# Foldy–Wouthuysen transformation of two-band Dirac carriers: a worked problem for the L point of bismuth

## Problem

### Model and conventions

A carrier near the L point of bismuth is modelled here with four basis states. The states $|1\rangle$ and $|2\rangle$ belong to the upper band edge, and $|3\rangle$ and $|4\rangle$ to the lower band edge. Energies are measured from the middle of the gap. The wave vector $\mathbf k$ is measured from L along three orthogonal axes of the model, and plane waves are written $e^{i\mathbf k\cdot\mathbf r}$. The Hamiltonian is

$$H=\boldsymbol\alpha\cdot\mathbf q+\beta\Delta,\qquad q_j=\hbar v_jk_j\quad(j=1,2,3).\tag{1}$$

Here $\Delta>0$ is half the gap and the $v_j$ are three velocities. Repeated indices are not summed. The vector $\mathbf q$ has the dimension of energy and absorbs the anisotropy of the velocities. Its length is $q$, and for $q\neq0$ its direction is $\mathbf n=\mathbf q/q$.

In terms of the Pauli matrices $\sigma_j$, the $4\times4$ matrices are

$$\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \alpha_j=\begin{pmatrix}0&\sigma_j\\\sigma_j&0\end{pmatrix},\qquad \Sigma_j=\begin{pmatrix}\sigma_j&0\\0&\sigma_j\end{pmatrix}.$$

They are Hermitian, and for ordinary vectors $\mathbf g$ and $\mathbf g'$ they obey

$$\beta^2=1,\qquad \beta\alpha_j=-\alpha_j\beta,\qquad (\boldsymbol\alpha\cdot\mathbf g)(\boldsymbol\alpha\cdot\mathbf g')=\mathbf g\cdot\mathbf g'+i\boldsymbol\Sigma\cdot(\mathbf g\times\mathbf g').\tag{2}$$

A matrix is called *even* if it commutes with $\beta$ and *odd* if it anticommutes with $\beta$. Even matrices are block diagonal, while odd matrices connect the upper pair of basis states with the lower pair. The eigenvalue of $\Sigma_3$ is called the spin label.

The premises are that there is one particle, that Eq. (1) holds at every $\mathbf k$ with constant $\Delta$ and $v_j$, and that no external field or scattering acts. Then $\mathbf k$ is conserved, and the components of $\mathbf q$ can be treated as numbers.

### Data

The half gap and the velocities are assumed parameters, so the results computed from them are those of the model.

| Quantity | Value | Status |
|---|---|---|
| Half gap $\Delta$ | 7.5 meV | assumed |
| Velocities $v_1,v_2,v_3$ | 1000, 100, 800 nm/ps | assumed |
| Wave vector $k_1,k_2,k_3$ | 0.02, 0.1, 0.02 nm⁻¹ | given |
| Elapsed time $t$ | 40 fs | given |
| Lattice constant $a$ of bismuth (hexagonal setting, low temperature) | 4.533 Å | compiled value (Cucka and Barrett, listed by Arnaud 2016) |

In these units $\hbar$ = 0.6582 meV ps, and 1 nm/ps equals 1 km/s.

### Tasks

1. Find the real $\theta(q)$ for which $U=\exp(\theta\,\beta\,\boldsymbol\alpha\cdot\mathbf q)$ makes $UHU^\dagger$ even, with $U\to1$ as $\mathbf k\to0$. Give $U$ and $UHU^\dagger$ in closed form.
2. Evaluate the energies, $\theta$, the matrix $U$ and the band eigenvectors at the given $\mathbf k$.
3. The particle starts in $|1\rangle$ at the given $\mathbf k$. Find its weight in the lower band, and the probability of finding it in $|3\rangle$ or $|4\rangle$ after the time $t$.
4. Transform the velocity operator. Evaluate its intraband and interband parts.
5. Transform the position operator. Find the spin-dependent displacement of a wave packet at the given $\mathbf k$, and compare with $a$ the length that the transformation introduces at $\mathbf k=0$.
6. Decide whether the expansion of the energy in powers of $q/\Delta$ converges at the given $\mathbf k$.

## Solution

### 1. The transformation

**Summing the exponential.** For $q\ne0$ define

$$\Gamma=\beta\,\boldsymbol\alpha\cdot\mathbf n,\qquad \varphi=q\theta,$$

so that $U=e^{\varphi\Gamma}$. The angle $\varphi$ is dimensionless, and $\theta$ is an inverse energy. Equation (2) gives $(\boldsymbol\alpha\cdot\mathbf n)^2=1$, and therefore

$$\Gamma^\dagger=(\boldsymbol\alpha\cdot\mathbf n)\beta=-\Gamma,\qquad \Gamma^2=-\beta^2(\boldsymbol\alpha\cdot\mathbf n)^2=-1.$$

The first relation makes $U$ unitary. By the second, the even powers in the exponential series sum to a cosine and the odd powers to a sine:

$$U=\cos\varphi+\Gamma\sin\varphi,\qquad U^\dagger=\cos\varphi-\Gamma\sin\varphi.\tag{3}$$

**Acting on the Hamiltonian.** The products of $\Gamma$ with the two matrices in $H=q\,\boldsymbol\alpha\cdot\mathbf n+\Delta\beta$ are

$$\Gamma\,(\boldsymbol\alpha\cdot\mathbf n)=\beta=-(\boldsymbol\alpha\cdot\mathbf n)\,\Gamma,\qquad \Gamma\beta=-\boldsymbol\alpha\cdot\mathbf n=-\beta\Gamma.\tag{4}$$

Thus $\Gamma$ anticommutes with $H$, and moving $H$ through $U^\dagger$ reverses the sign of $\Gamma$: $HU^\dagger=UH$. It follows that $UHU^\dagger=U^2H$, where $U^2=\cos2\varphi+\Gamma\sin2\varphi$. Multiplying out with Eq. (4) gives

$$UHU^\dagger=(q\cos2\varphi-\Delta\sin2\varphi)\,\boldsymbol\alpha\cdot\mathbf n+(\Delta\cos2\varphi+q\sin2\varphi)\,\beta.\tag{5}$$

**Removing the odd term.** The first term of Eq. (5) is odd and the second is even. The odd term vanishes when

$$\tan(2q\theta)=\frac q\Delta.\tag{6}$$

The condition $U\to1$ at $\mathbf k\to0$ selects the branch $0\le2\varphi<\pi/2$. On this branch

$$\cos2\varphi=\frac\Delta E,\qquad \sin2\varphi=\frac qE,\qquad E=\sqrt{\Delta^2+q^2},\tag{7}$$

and the coefficient of $\beta$ in Eq. (5) is $(\Delta^2+q^2)/E=E$. Adding $\pi$ to $2\varphi$ also solves Eq. (6), but it turns this coefficient into $-E$ and so exchanges the two bands.

**Closed form.** The half-angle formulas, together with $q^2=(E-\Delta)(E+\Delta)$, give

$$\cos\varphi=\sqrt{\frac{E+\Delta}{2E}}=\frac{E+\Delta}{N},\qquad \sin\varphi=\sqrt{\frac{E-\Delta}{2E}}=\frac qN,\qquad N=\sqrt{2E(E+\Delta)}.$$

Inserting these in Eq. (3) yields the Foldy–Wouthuysen (FW) transformation:

$$\boxed{\,U=\frac{E+\Delta+\beta\,\boldsymbol\alpha\cdot\mathbf q}{\sqrt{2E(E+\Delta)}},\qquad UHU^\dagger=\beta E\,}\tag{8}$$

No expansion in $q/\Delta$ was made, so Eq. (8) is exact for the Hamiltonian (1). Since $N\ge2\Delta>0$, the closed form is smooth at every $\mathbf k$, including $\mathbf k=0$, where it equals 1.

A state $\psi$ becomes $U\psi$ in the FW representation. Its upper two components evolve with the energy $+E$ and its lower two with $-E$, and no term couples the two pairs. For $v_j=c$ and $\Delta=mc^2$, Eq. (1) is the free Dirac Hamiltonian. In units with $c=1$, Eq. (8) then reads $U=(E+m+\beta\,\boldsymbol\alpha\cdot\mathbf p)/\sqrt{2E(E+m)}$, with $\mathbf p=\hbar\mathbf k$ and $E=\sqrt{p^2+m^2}$.

### 2. Energies, angle and eigenvectors

The first component of $\mathbf q$ is

$$q_1=(0.6582\ \text{meV ps})(1000\ \text{nm/ps})(0.02\ \text{nm}^{-1})=13.16\ \text{meV}.$$

In the same way $q_2$ = 6.582 meV and $q_3$ = 10.53 meV. The length is $q$ = 18.10 meV, and

$$E=\sqrt{(7.5\ \text{meV})^2+(18.10\ \text{meV})^2}=19.59\ \text{meV}.$$

The eigenvalues are $+E$ and $-E$, each twofold degenerate. The bands are separated by $2E$ = 39.2 meV at this wave vector, against $2\Delta$ = 15 meV at L.

With $q/\Delta$ = 2.413, Eq. (6) gives

$$\varphi=\tfrac12\arctan\frac q\Delta=0.589\ \text{rad},\qquad \theta=\frac\varphi q=0.0325\ \text{meV}^{-1}.$$

The normalising energy is $N$ = 32.58 meV. With the dimensionless numbers $b_0=(E+\Delta)/N$ and $b_j=q_j/N$, Eq. (8) becomes

$$U=\begin{pmatrix}b_0&0&b_3&b_1-ib_2\\0&b_0&b_1+ib_2&-b_3\\-b_3&-b_1+ib_2&b_0&0\\-b_1-ib_2&b_3&0&b_0\end{pmatrix},$$

where $b_0$ = 0.8315, $b_1$ = 0.4041, $b_2$ = 0.2020 and $b_3$ = 0.3233.

Equation (8) is equivalent to $HU^\dagger=U^\dagger\beta E$. The columns $\psi_l=U^\dagger|l\rangle$ are therefore orthonormal eigenvectors of $H$, with energy $+E$ for $l=1,2$ and $-E$ for $l=3,4$:

$$\psi_1=\begin{pmatrix}b_0\\0\\b_3\\b_1+ib_2\end{pmatrix},\quad \psi_2=\begin{pmatrix}0\\b_0\\b_1-ib_2\\-b_3\end{pmatrix},\quad \psi_3=\begin{pmatrix}-b_3\\-b_1-ib_2\\b_0\\0\end{pmatrix},\quad \psi_4=\begin{pmatrix}-b_1+ib_2\\b_3\\0\\b_0\end{pmatrix}.$$

As a check, the first component of $H\psi_1$ is

$$\Delta b_0+\frac{q^2}{N}=6.24\ \text{meV}+10.05\ \text{meV}=16.29\ \text{meV},$$

which equals $Eb_0$ = 16.29 meV.

### 3. Band weights and time evolution

In the FW representation the projectors on the two bands are $(1\pm\beta)/2$. Equation (8) gives $U^\dagger\beta U=H/E$, so in the original representation they are

$$\Lambda_\pm=U^\dagger\,\frac{1\pm\beta}{2}\,U=\frac12\left(1\pm\frac HE\right).$$

Because $\langle1|H|1\rangle=\Delta$, the weight of the initial state in the lower band is

$$W=\langle1|\Lambda_-|1\rangle=\frac{E-\Delta}{2E}=\sin^2\varphi=\frac{12.09\ \text{meV}}{39.18\ \text{meV}}=0.309.\tag{9}$$

This weight vanishes at $q=0$ and rises towards $1/2$ as $q/\Delta\to\infty$. A band-edge basis state is thus a superposition of both bands at any $\mathbf k\ne0$. The projectors commute with $H$, so $W$ is constant in time.

The evolution operator is diagonal in the FW representation, where $\beta^2=1$ gives $e^{-i\beta Et/\hbar}=\cos(Et/\hbar)-i\beta\sin(Et/\hbar)$. Transforming back,

$$e^{-iHt/\hbar}=\cos\frac{Et}{\hbar}-i\,\frac HE\,\sin\frac{Et}{\hbar}.$$

The elements of $H$ that lead from $|1\rangle$ to the lower pair are $\langle3|H|1\rangle=q_3$ and $\langle4|H|1\rangle=q_1+iq_2$. Their squared moduli add to $q^2$, so the probability of finding the particle in $|3\rangle$ or $|4\rangle$ is

$$P(t)=\frac{q^2}{E^2}\,\sin^2\frac{Et}{\hbar}.\tag{10}$$

Its maximum is $q^2/E^2=4W(1-W)$ = 0.853, and its period is $\pi\hbar/E$ = 106 fs. At the given time the phase is

$$\frac{Et}{\hbar}=\frac{(19.59\ \text{meV})(0.0400\ \text{ps})}{0.6582\ \text{meV ps}}=1.191,$$

and $P$ = 0.736. The oscillation comes from the interference of two band components with fixed weights, whose relative phase advances at the rate $2E/\hbar$. A particle prepared in $\psi_1$ has a single band component, and its probability of being found in $|3\rangle$ or $|4\rangle$ stays at $b_1^2+b_2^2+b_3^2=\sin^2\varphi$.

### 4. Velocity

In the $\mathbf k$ representation the position operator is $r_j=i\,\partial/\partial k_j$. The velocity operator is then

$$V_j=\frac i\hbar[H,r_j]=\frac1\hbar\frac{\partial H}{\partial k_j}=v_j\alpha_j.$$

To transform it, split $\alpha_j$ into parts along and across $\mathbf n$:

$$\alpha_j=n_j\,\boldsymbol\alpha\cdot\mathbf n+\alpha_j^\perp.$$

The transverse part anticommutes with both $\beta$ and $\boldsymbol\alpha\cdot\mathbf n$. It therefore commutes with $\Gamma$ and is unchanged by $U$. The longitudinal part anticommutes with $\Gamma$, and Eqs. (4) and (7) give

$$U(\boldsymbol\alpha\cdot\mathbf n)U^\dagger=U^2\,\boldsymbol\alpha\cdot\mathbf n=\frac\Delta E\,\boldsymbol\alpha\cdot\mathbf n+\frac qE\,\beta.$$

Adding the two parts,

$$UV_jU^\dagger=\beta\,\frac{v_jq_j}{E}+v_jM_j,\qquad M_j=\alpha_j^\perp+\frac\Delta E\,n_j\,\boldsymbol\alpha\cdot\mathbf n=\alpha_j-\frac{q_j\,\boldsymbol\alpha\cdot\mathbf q}{E(E+\Delta)}.\tag{11}$$

The even term is the intraband velocity. In the upper band it equals the group velocity

$$u_j=\frac{v_jq_j}{E}=\frac1\hbar\frac{\partial E}{\partial k_j},$$

and in the lower band it equals $-u_j$. The odd term $v_jM_j$ connects the bands, so the transformation that makes $H$ even leaves an interband part in the velocity.

Let $w_j^2$ be the sum of the squared moduli of the matrix elements of $V_j$ from one upper-band state to the two lower-band states. Since $M_j$ is odd and Hermitian, this sum is a diagonal element of $v_j^2M_j^2$. The transverse and longitudinal parts of $M_j$ anticommute, and $(\alpha_j^\perp)^2=1-n_j^2$. Hence

$$M_j^2=1-n_j^2+\frac{\Delta^2}{E^2}\,n_j^2=1-\frac{q_j^2}{E^2},\qquad w_j=v_j\sqrt{1-\frac{q_j^2}{E^2}}.\tag{12}$$

The two parts satisfy $u_j^2+w_j^2=v_j^2$, as the operator identity $V_j^2=v_j^2$ requires. Along the first axis,

$$u_1=(1000\ \text{nm/ps})\,\frac{13.16\ \text{meV}}{19.59\ \text{meV}}=672\ \text{nm/ps}.$$

The values for all three axes are:

| Axis $j$ | $q_j/E$ | Group velocity $u_j$ (nm/ps) | Interband element $w_j$ (nm/ps) |
|---|---|---|---|
| 1 | 0.672 | 672 | 741 |
| 2 | 0.336 | 33.6 | 94.2 |
| 3 | 0.538 | 430 | 675 |

### 5. Position

Because $U$ depends on $\mathbf k$, it does not commute with $r_j$. With $\partial_j=\partial/\partial q_j$,

$$Ur_jU^\dagger=i\frac{\partial}{\partial k_j}+A_j,\qquad A_j=i\hbar v_j\,U\,\partial_jU^\dagger.$$

Differentiating Eq. (3) and using $\Gamma^2=-1$ gives

$$U\,\partial_jU^\dagger=-\Gamma\,\partial_j\varphi-\sin\varphi\cos\varphi\;\partial_j\Gamma-\sin^2\varphi\;\Gamma\,\partial_j\Gamma.$$

Let $\hat{\mathbf x}_j$ be the unit vector along axis $j$, so that $\partial_j\mathbf n=(\hat{\mathbf x}_j-n_j\mathbf n)/q$. Equations (6) and (2) then give

$$\partial_j\varphi=\frac{n_j\Delta}{2E^2},\qquad \partial_j\Gamma=\frac{\beta\alpha_j^\perp}{q},\qquad \Gamma\,\partial_j\Gamma=-\frac{i\,(\boldsymbol\Sigma\times\mathbf n)_j}{q}.$$

Since $\sin\varphi\cos\varphi=q/(2E)$, the first two terms of $U\partial_jU^\dagger$ combine into $-\beta M_j/(2E)$. Since $\sin^2\varphi=q^2/N^2$, the third is $i(\boldsymbol\Sigma\times\mathbf q)_j/N^2$. The result is

$$A_j=-\hbar v_j\left[\frac{i\beta M_j}{2E}+\frac{(\boldsymbol\Sigma\times\mathbf q)_j}{2E(E+\Delta)}\right].\tag{13}$$

The first term is odd. The second is even and couples the spin label to the wave vector within each band, which is a spin–orbit term in the position operator.

**Displacement of a packet.** Take an upper-band packet with the FW amplitude $f(\mathbf k)|1\rangle$. Let $f$ be real, smooth and rapidly decreasing, with $\int f^2\,d^3k=1$. The derivative term contributes nothing to the mean position, because $f\,\partial f/\partial k_j$ is a total derivative. The odd term has no diagonal elements. With $\langle1|\boldsymbol\Sigma|1\rangle=\hat{\mathbf x}_3$, the even term leaves

$$\langle r_j\rangle=\int f^2\,\delta_j\,d^3k,\qquad \boldsymbol\delta=\frac{\hbar}{N^2}\,(v_1q_2,\;-v_2q_1,\;0).\tag{14}$$

As $f^2$ is concentrated at the given wave vector, the mean position tends to $\boldsymbol\delta$ at that point:

$$\delta_1=\frac{(658.2\ \text{meV nm})(6.582\ \text{meV})}{(32.58\ \text{meV})^2}=4.08\ \text{nm},\qquad \delta_2=−0.816\ \text{nm}.$$

For the amplitude $f(\mathbf k)|2\rangle$ both signs are reversed. Two packets with the same $f$ and opposite FW spin labels therefore have centres separated by $2|\boldsymbol\delta|$ = 8.33 nm in this limit.

**Length at the band edge.** At $\mathbf k=0$, Eq. (13) reduces to

$$A_j=-i\lambda_j\,\beta\alpha_j,\qquad \lambda_j=\frac{\hbar v_j}{2\Delta},\qquad A_j^2=\lambda_j^2.\tag{15}$$

For the packet above, the mean square position is the squared norm of $(i\,\partial/\partial k_j+A_j)f|1\rangle$. The cross term vanishes because $f$ and $\langle1|A_j|1\rangle$ are real, so

$$\langle r_j^2\rangle=\int\left(\frac{\partial f}{\partial k_j}\right)^2d^3k+\int f^2\,\langle1|A_j^2|1\rangle\,d^3k.$$

The first integral is the mean square extent of the scalar envelope. The second is added by the transformation, and it tends to $\lambda_j^2$ as $f^2$ is concentrated at L. Along the first axis,

$$\lambda_1=\frac{658.2\ \text{meV nm}}{15\ \text{meV}}=43.9\ \text{nm}.$$

Likewise $\lambda_2$ = 4.39 nm and $\lambda_3$ = 35.1 nm. In units of the lattice constant of bismuth, the three lengths of the model are 96.8, 9.68 and 77.4, so each exceeds $a$.

### 6. Expansion in powers of $q/\Delta$

The binomial series for the energy in Eq. (7) is

$$E=\Delta\sum_{s=0}^\infty\binom{1/2}{s}\left(\frac q\Delta\right)^{2s}=\Delta+\frac{q^2}{2\Delta}-\frac{q^4}{8\Delta^3}+\dots\tag{16}$$

The second term equals $\sum_j\hbar^2k_j^2/(2m_j)$, with the band-edge masses $m_j=\Delta/v_j^2$. In units of the free-electron mass these are 0.00132, 0.132 and 0.00206.

For $s\ge1$, the ratio of the magnitude of term $s+1$ to that of term $s$ is

$$\frac{s-1/2}{s+1}\,\frac{q^2}{\Delta^2},$$

which tends to $q^2/\Delta^2$. By the ratio test, the series converges for $q<\Delta$ and diverges for $q>\Delta$. The table compares its partial sums with the closed form at the given wave vector and at a quarter of it.

| Wave vector | $q/\Delta$ | Two terms (meV) | Three terms (meV) | Closed form $E$ (meV) |
|---|---|---|---|---|
| $\mathbf k/4$ | 0.603 | 8.86 | 8.74 | 8.76 |
| $\mathbf k$ | 2.41 | 29.34 | -2.45 | 19.59 |

At $\mathbf k/4$ the series converges, and the third term reduces the error. At the given $\mathbf k$ it diverges: the third term increases the error and makes the partial sum for the upper band negative. The transformation (8) holds at both wave vectors, and at the given one it separates the four states into two uncoupled pairs with energies $\pm$19.6 meV.

Compared with the closed form $E$, the two-term sum of Eq. (16) lies too high and the three-term sum too low, as the figure shows against $q/\Delta$ at fixed $\Delta$ = 7.5 meV. The three curves nearly coincide up to $\mathbf k/4$, where $q/\Delta$ = 0.603, and separate rapidly beyond the limit of convergence $q=\Delta$. Towards the given $\mathbf k$, at $q/\Delta$ = 2.41, the exact energy grows almost linearly, while the two-term parabola rises ever more steeply and the three-term sum turns over and falls below zero.

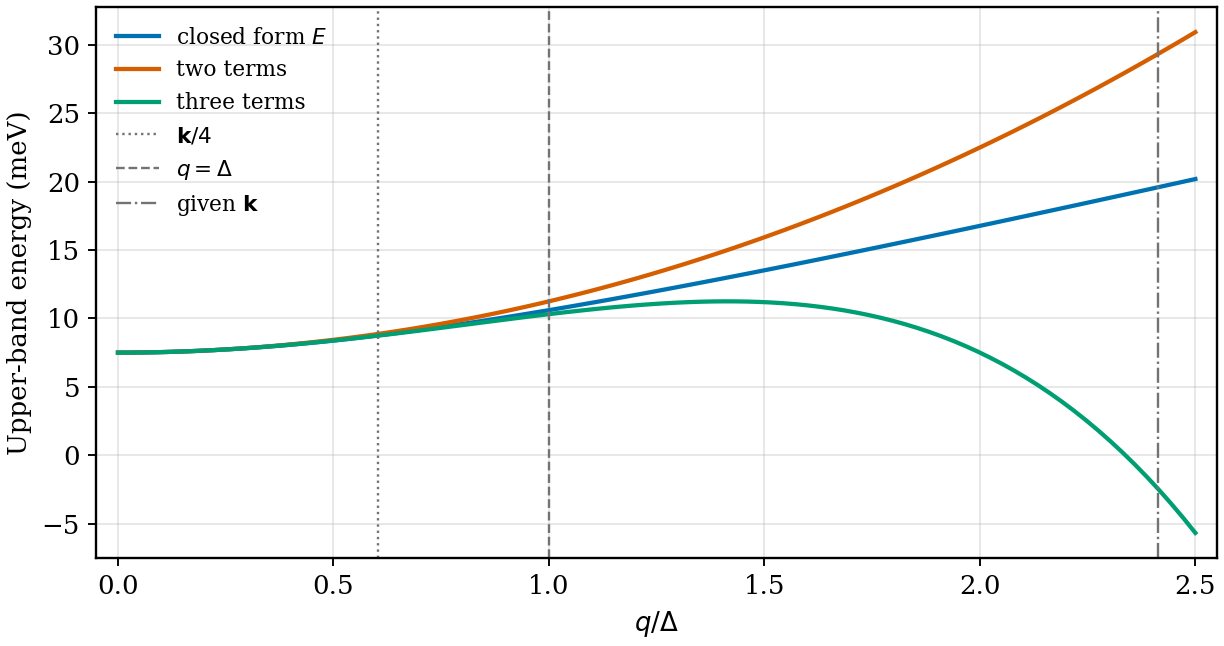

